# Mott scattering of 10 MeV muons in a silicon layer

## Problem

An unpolarised beam of negative muons, spin-1/2 particles with rest energy $mc^2$ = 105.66 MeV, has kinetic energy $T$ = 10 MeV. It strikes a silicon layer ($Z$ = 14) of thickness $d$ = 10 µm at normal incidence, at a rate $\dot N_0$ = 1.0 × 10⁶ s⁻¹. The layer is a model target with an assumed density of nuclei $n$ = 5.0 × 10²² cm⁻³.

Work under these premises:

- Each nucleus is a fixed, unscreened point charge $Ze$.
- The scattering amplitude is taken to first order in the potential (first Born approximation).
- The final spin is not detected.
- The nuclei scatter independently. Each muon scatters at most once and keeps its energy and direction up to that event.

**(a)** Derive the differential cross section, using traces for the spin sums.

**(b)** Evaluate it at 10°, 30°, 60°, 90° and 180°. Compare it with the results for a spinless particle and for nonrelativistic Rutherford scattering at the same $T$.

**(c)** Find how many muons per second are deflected by more than 30°, and how many by more than 90°.

## Solution

### Conventions

The derivation uses $\hbar=c=1$, and these constants are restored before numbers are inserted. The fine-structure constant is $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. The metric is $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, and the Dirac matrices obey $\gamma^\mu\gamma^\nu+\gamma^\nu\gamma^\mu=2g^{\mu\nu}$, with $\gamma^0$ Hermitian.

A static potential conserves the total energy $E=T+m$. The initial and final four-momenta are therefore $P=(E,\mathbf p)$ and $P'=(E,\mathbf p')$, with $|\mathbf p|=|\mathbf p'|=p$. The speed is $\beta=p/E$. For a scattering angle $\theta$, the momentum transfer $\mathbf q=\mathbf p'-\mathbf p$ has magnitude

$$q=2p\sin(\theta/2).$$

Write $\gamma\cdot P=\gamma^\mu P_\mu$ and $\bar u=u^\dagger\gamma^0$. The positive-energy spinors $u$ have the normalisation and completeness relation

$$u^\dagger u=2E,\qquad \sum_s u\bar u=\gamma\cdot P+m, \tag{1}$$

where $s$ runs over the two spin states.

### (a) Deriving the cross section

**Step 1: the matrix element.** The potential energy $V(r)=-Z\alpha/r$ adds to the free Dirac Hamiltonian. A plane wave normalised to one muon in a box of volume $L^3$ is $\psi=u\,e^{i\mathbf p\cdot\mathbf r}/\sqrt{2EL^3}$. Since $u'^\dagger u=\bar u'\gamma^0u$, the matrix element between initial and final states is

$$V_{fi}=\frac{\bar u'\gamma^0u}{2EL^3}\,\tilde V(q),\qquad \tilde V(q)=\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .$$

Insert a convergence factor $e^{-\kappa r}$, integrate over directions, and let $\kappa\to0$ at $q>0$:

$$\tilde V(q)=-\lim_{\kappa\to0}\frac{4\pi Z\alpha}{q}\int_0^\infty e^{-\kappa r}\sin(qr)\,dr=-\lim_{\kappa\to0}\frac{4\pi Z\alpha}{q^2+\kappa^2}=-\frac{4\pi Z\alpha}{q^2}.$$

**Step 2: from rate to cross section.** Fermi's golden rule gives the transition rate into a solid angle $d\Omega$ as $2\pi|V_{fi}|^2\,d\rho$. Because $p\,dp=E\,dE$, the density of final states for one spin state is $d\rho=L^3pE\,d\Omega/(2\pi)^3$. Dividing the rate by the incident flux $\beta/L^3$ removes the box volume:

$$\left(\frac{d\sigma}{d\Omega}\right)_{s\to s'}=\frac{|\tilde V(q)|^2}{16\pi^2}\,|\bar u'\gamma^0u|^2 .$$

The beam is unpolarised and the final spin is undetected, so we average over $s$ and sum over $s'$:

$$\frac{d\sigma}{d\Omega}=\frac{Z^2\alpha^2}{q^4}\,S,\qquad S=\frac12\sum_{s,s'}|\bar u'\gamma^0u|^2. \tag{2}$$

**Step 3: from spin sum to trace.** The complex conjugate of $\bar u'\gamma^0u$ is $\bar u\gamma^0u'$. A number equals its own trace, and a trace is unchanged by cyclic reordering, so

$$|\bar u'\gamma^0u|^2=\mathrm{Tr}\left[u'\bar u'\,\gamma^0\,u\bar u\,\gamma^0\right].$$

Applying Eq. (1) to each spin sum eliminates the spinors:

$$S=\frac12\mathrm{Tr}\left[(\gamma\cdot P'+m)\,\gamma^0\,(\gamma\cdot P+m)\,\gamma^0\right].$$

**Step 4: evaluating the trace.** The terms linear in $m$ contain three Dirac matrices, and the trace of an odd number of them vanishes. The remaining terms follow from the trace theorems

$$\mathrm{Tr}(\gamma^\mu\gamma^\nu)=4g^{\mu\nu},$$

$$\mathrm{Tr}(\gamma^\mu\gamma^\nu\gamma^\rho\gamma^\sigma)=4\left(g^{\mu\nu}g^{\rho\sigma}-g^{\mu\rho}g^{\nu\sigma}+g^{\mu\sigma}g^{\nu\rho}\right).$$

The mass term contributes $4m^2$ to the trace, and the momentum term contributes $4(2E^2-P\cdot P')$. With

$$P\cdot P'=E^2-p^2\cos\theta=m^2+2p^2\sin^2(\theta/2),$$

the spin sum becomes

$$S=2\left(2E^2-P\cdot P'+m^2\right)=4E^2\left[1-\beta^2\sin^2(\theta/2)\right].$$

**Step 5: the result.** Insert $S$ and $q^4=16p^4\sin^4(\theta/2)$ into Eq. (2), use $E=p/\beta$, and restore $\hbar$ and $c$. This gives the Mott cross section in first Born approximation:

$$\boxed{\frac{d\sigma}{d\Omega}=A\,\frac{1-\beta^2\sin^2(\theta/2)}{\sin^4(\theta/2)},\qquad A=\left(\frac{Z\alpha\,\hbar c}{2\beta\,pc}\right)^2} \tag{3}$$

Here $\hbar c$ is an energy times a length and $pc$ is an energy, so $A$ is an area. The potential enters squared, so Eq. (3) also holds for positive muons at this order.

### (b) Values and comparisons

**Kinematics and prefactor.** The data give:

- Total energy: $E=T+mc^2$ = 115.66 MeV.
- Momentum: $pc=\sqrt{T(T+2mc^2)}$ = 47.04 MeV.
- Speed: $\beta=pc/E$ = 0.4067, so $\beta^2$ = 0.1654.
- Coupling: $Z\alpha\hbar c$ = 14 × 1.440 MeV fm = 20.16 MeV fm.

The prefactor is then

$A$ = [20.16 MeV fm / (2 × 19.14 MeV)]² = 0.2775 fm².

**Spinless particle.** In natural units, the Klein-Gordon equation $(E-V)^2\psi=(-\nabla^2+m^2)\psi$ rearranges to

$$(\nabla^2+p^2)\psi=(2EV-V^2)\psi .$$

To first order in $V$, its Born amplitude is $f=-2E\tilde V(q)/(4\pi)$. The cross section $|f|^2$ is Eq. (2) with $S=4E^2$, which equals $A/\sin^4(\theta/2)$. The effect of the muon's spin is thus the factor

$$F(\theta)=1-\beta^2\sin^2(\theta/2).$$

**Rutherford scattering.** For $T\ll mc^2$, we have $\beta\,pc\to2T$ and $F\to1$, and Eq. (3) reduces to

$$\left(\frac{d\sigma}{d\Omega}\right)_{\mathrm R}=\left(\frac{Z\alpha\hbar c}{4T}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

At general $T$, the identity $\beta\,pc=T(E+mc^2)/E$ gives the ratio of Eq. (3) to this formula:

$$R(\theta)=\left(\frac{2E}{E+mc^2}\right)^2F(\theta).$$

| $\theta$ | Spinless (fm²/sr) | $F$ | Mott (fm²/sr) | $R$ |
|---|---|---|---|---|
| 10° | 4809 | 0.999 | 4803 | 1.091 |
| 30° | 61.84 | 0.989 | 61.15 | 1.080 |
| 60° | 4.440 | 0.959 | 4.256 | 1.047 |
| 90° | 1.110 | 0.917 | 1.018 | 1.002 |
| 180° | 0.2775 | 0.835 | 0.2316 | 0.912 |

Relativistic kinematics raises the cross section by a factor of 1.092 at every angle. Spin lowers it by a fraction that grows with angle and reaches 16.5% in the backward direction. Setting $R=1$ shows that the two effects cancel at

$$\sin^2(\theta/2)=\frac{3E+mc^2}{4(E+mc^2)},$$

which here is $\theta$ = 91.3°.

The scattering angle $\theta$ runs from forward to backward in the figure, which shows the Mott and spinless cross sections divided by the Rutherford formula at fixed $T$ = 10 MeV. The spinless ratio stays at 1.092, and the gap between it and the Mott curve is the effect of spin. The Mott ratio $R(\theta)$ starts from the same value, falls through 1 at the marked angle, and reaches 0.912 at 180°.

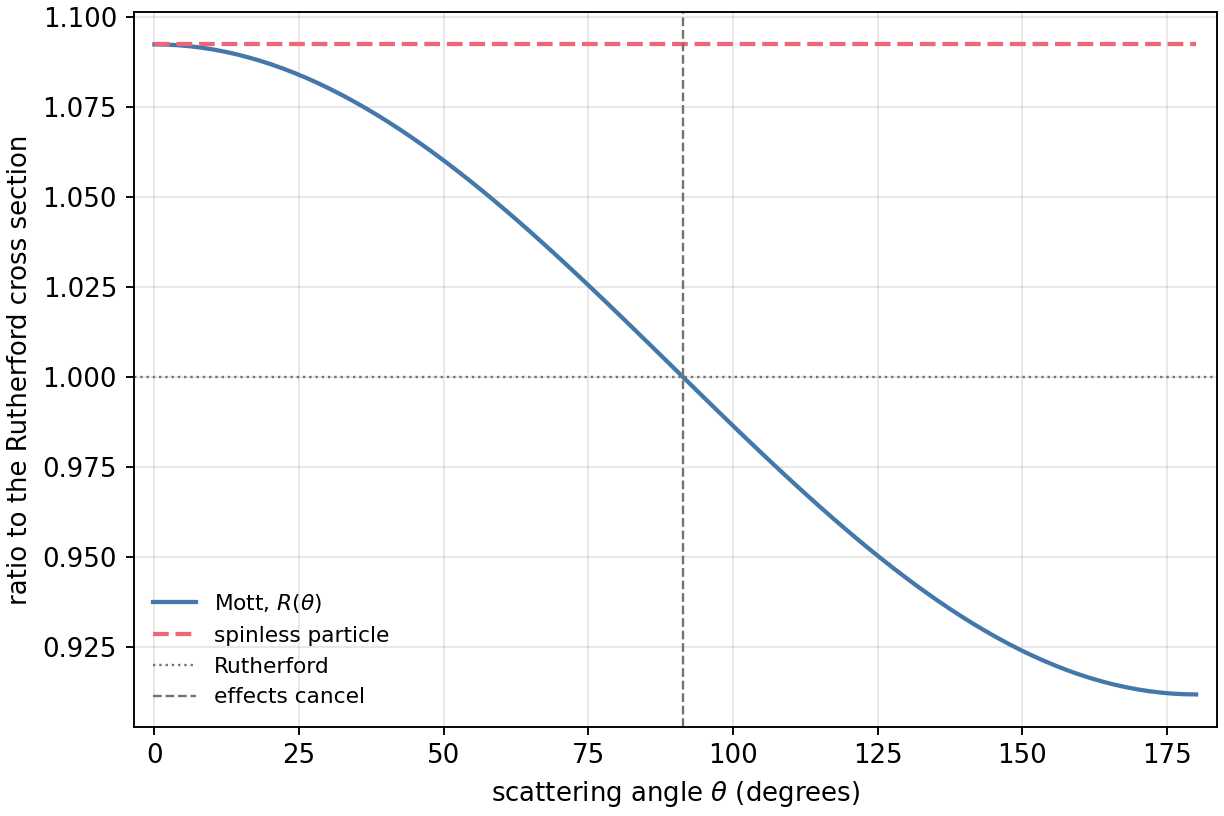

### (c) Rates from the layer

Substitute $w=\sin^2(\theta/2)$, so that $d\Omega=2\pi\sin\theta\,d\theta=4\pi\,dw$. The cross section for deflection beyond an angle $\theta_0>0$, with $w_0=\sin^2(\theta_0/2)$, is

$$\sigma(\theta_0)=4\pi A\int_{w_0}^1\frac{1-\beta^2w}{w^2}\,dw=4\pi A\left[\cot^2\frac{\theta_0}{2}+2\beta^2\ln\sin\frac{\theta_0}{2}\right]. \tag{4}$$

The first term is the spinless result. The logarithmic term is negative and carries the spin effect.

The layer presents $nd$ = 5.0 × 10¹⁹ nuclei per cm². Under the single-scattering premise, the probability of such a deflection is $nd\,\sigma$, and the rate is $\dot N=\dot N_0\,nd\,\sigma$. With $4\pi A$ = 3.49 × 10⁻²⁶ cm², Eq. (4) gives:

| Quantity | Beyond 30° | Beyond 90° |
|---|---|---|
| $\cot^2(\theta_0/2)$ | 13.928 | 1.000 |
| $2\beta^2\ln\sin(\theta_0/2)$ | -0.447 | -0.115 |
| $\sigma$ (cm²) | 4.70 × 10⁻²⁵ | 3.09 × 10⁻²⁶ |
| Probability $nd\,\sigma$ | 2.35 × 10⁻⁵ | 1.54 × 10⁻⁶ |
| Rate $\dot N$ (s⁻¹) | 23.5 | 1.54 |

The model layer deflects **23.5 muons per second** by more than 30°. Of these, **1.54 per second** go into the backward hemisphere. Spin lowers the two rates by 3.2% and 11.5% relative to a spinless particle of the same mass, charge and energy. These percentages are independent of the assumed density and of the thickness, because $nd$ cancels in the ratio.